Diagonal Born–Oppenheimer correction in a two-function Hartree–Fock model

I define E_DBOC = Σₓ (ħ²/2Mₓ)⟨∂ₓΦ|∂ₓΦ⟩, with x running over laboratory Cartesian coordinates of nuclei of mass Mₓ and Φ a real normalized determinant. Spin orbitals are orthonormal: i occupied, a virtual, p either. For i = Σ_μ C_μi χ_μ I write ∂ₓi = iˣ + Σ_p Uˣ_pi p, where iˣ = Σ_μ C_μi ∂ₓχ_μ and Uˣ_ai solves the coupled-perturbed Hartree–Fock (CPHF) equations.

Differentiating Φ replaces one orbital at a time. Occupied–occupied rotations drop out, because ⟨i|∂ₓi⟩ = 0 and a repeated orbital annihilates a determinant. The remaining replacements are mutually orthogonal. Splitting each into an outside-basis part and a virtual part gives

E_DBOC = Σₓ (ħ²/2Mₓ) Σᵢ [⟨iˣ|iˣ⟩ − Σ_p ⟨p|iˣ⟩² + Σₐ (Uˣ_ai + ⟨a|iˣ⟩)²].  (1)

Model

I model the barrier to linearity of the silane fragment SiH₂ with two electrons, all particles moving along the bisector z alone. Silicon (mass M) sits at Z and the hydrogens (mass m) at Z₁, Z₂; the bend is q = (Z₁ + Z₂)/2 − Z. The basis is two normalized oscillator functions riding on silicon: χ₀ ∝ exp[−(z − Z)²/(2ℓ²)] and χ₁ = √2 (z − Z)χ₀/ℓ.

I assume one-electron elements h₀₀ = 0, h₁₁ = Δ, h₀₁ = −fq, one distinct nonzero repulsion integral (01|01) = g in chemists' notation, and a core energy Kq²/2. All constants are positive.

The doubly occupied orbital is φ = χ₀ cos θ + χ₁ sin θ, the virtual one a = ∂φ/∂θ. With t = 2θ and |t| < π/2, the restricted Hartree–Fock energy is

W = Δ(1 − cos t) − 2fq sin t + g sin²t + Kq²/2.

It is stationary in t when

2fq = Δ tan t + 2g sin t.  (2)

For 4f²/K > Δ + 2g, the bent minimum has cos t₀ = Δ/(4f²/K − 2g) and q₀ = (2f/K) sin t₀. The barrier is Δ(1 − cos t₀)²/(2 cos t₀).

Response

The orbital gap is Δ/cos t − g, while (aφ|aφ) = g cos²t and (aa|φφ) = −g sin²t. Overlap and repulsion integrals are independent of q, so the CPHF equation reads

[Δ/cos t − g + 3(aφ|aφ) − (aa|φφ)]U = f cos t,

U = f cos²t/(Δ + 2g cos³t).

This equals dθ/dq from (2). The same U gives the Hessian, d²W/dq² = K − 4fU cos t, so one response calculation serves both quantities.

Each hydrogen has Uˣ = U/2 and φˣ = 0. Silicon has Uˣ = −U and φˣ = a/(√2 ℓ) + χ₂ (sin θ)/ℓ, where χ₂, the next oscillator function, lies outside the basis. Summing (1) over both spins,

E_DBOC = ħ²U²/(2m) + (ħ²/M)[(1/(√2 ℓ) − U)² + (sin²θ)/ℓ²].  (3)

Direct check

For a nuclear displacement δ, normalization gives ⟨Φ|Φ′⟩ = 1 − δ²⟨∂ₓΦ|∂ₓΦ⟩/2 + O(δ³). If silicon shifts by √2 ℓd and θ changes by η, Gaussian integration yields

⟨Φ|Φ′⟩ = exp(−d²)[cos η − d sin η − d² sin θ sin(θ + η)]².  (4)

To second order this is 1 − (d + η)² − 2d² sin²θ. Inserting d = 0, η = Uδ/2 for each hydrogen and d = δ/(√2 ℓ), η = −Uδ for silicon, I recover (3) without using (1).

Numbers

I assume Δ = 6 eV, g = 1 eV, f = 6 eV/Å, K = 12 eV/Å² and ℓ = 0.8 Å, and take m = 1 amu, M = 28 amu. Then q₀ = 0.800 Å and the barrier is 6450 cm⁻¹. The last row below uses (4), solving (2) numerically at geometries δ = 0.002 Å apart, centred on each structure.

| Quantity (energies in cm⁻¹) | Linear | Bent |
|---|---|---|
| U (Å⁻¹) | 0.750 | 0.336 |
| Hydrogens | 9.482 | 1.901 |
| Silicon, virtual | 0.022 | 0.362 |
| Silicon, outside basis | 0 | 0.376 |
| Total from (3) | 9.504 | 2.639 |
| Total from overlaps | 9.504 | 2.639 |

The correction raises this model's barrier by 6.86 cm⁻¹: the hydrogens add 7.58 cm⁻¹ and silicon removes 0.72 cm⁻¹.

The hydrogen and silicon terms of (3) are compared along the bend in the figure, together with their sum, with t from (2) at each q and the constants above held fixed. The hydrogen term is largest at the linear structure and falls with U² as the fragment bends, while the silicon term grows and overtakes it only beyond q₀. The total therefore drops from 9.50 cm⁻¹ at q = 0 to 2.64 cm⁻¹ at q₀, and this difference is the increase of the barrier.

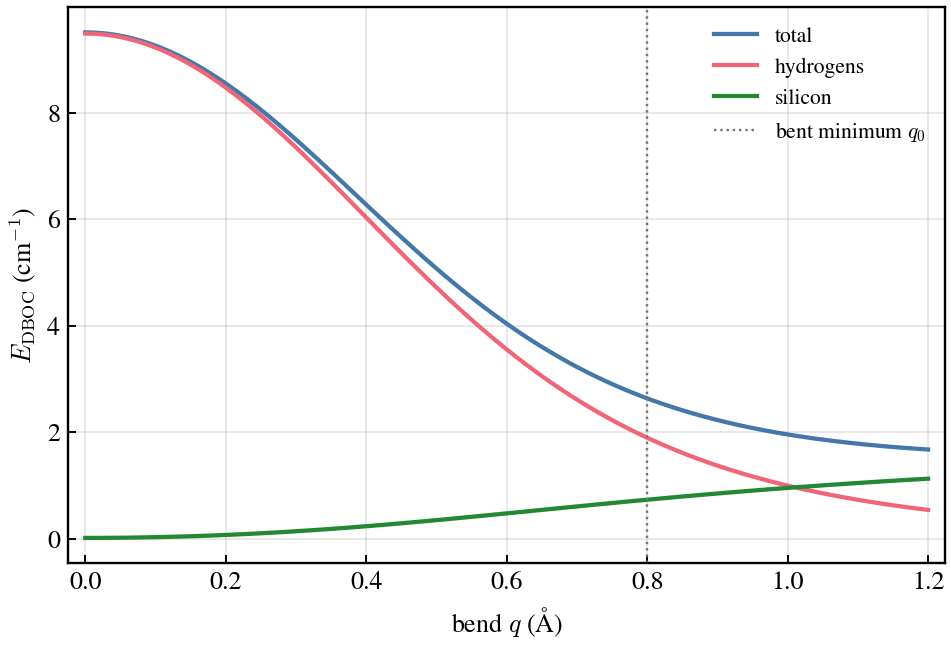

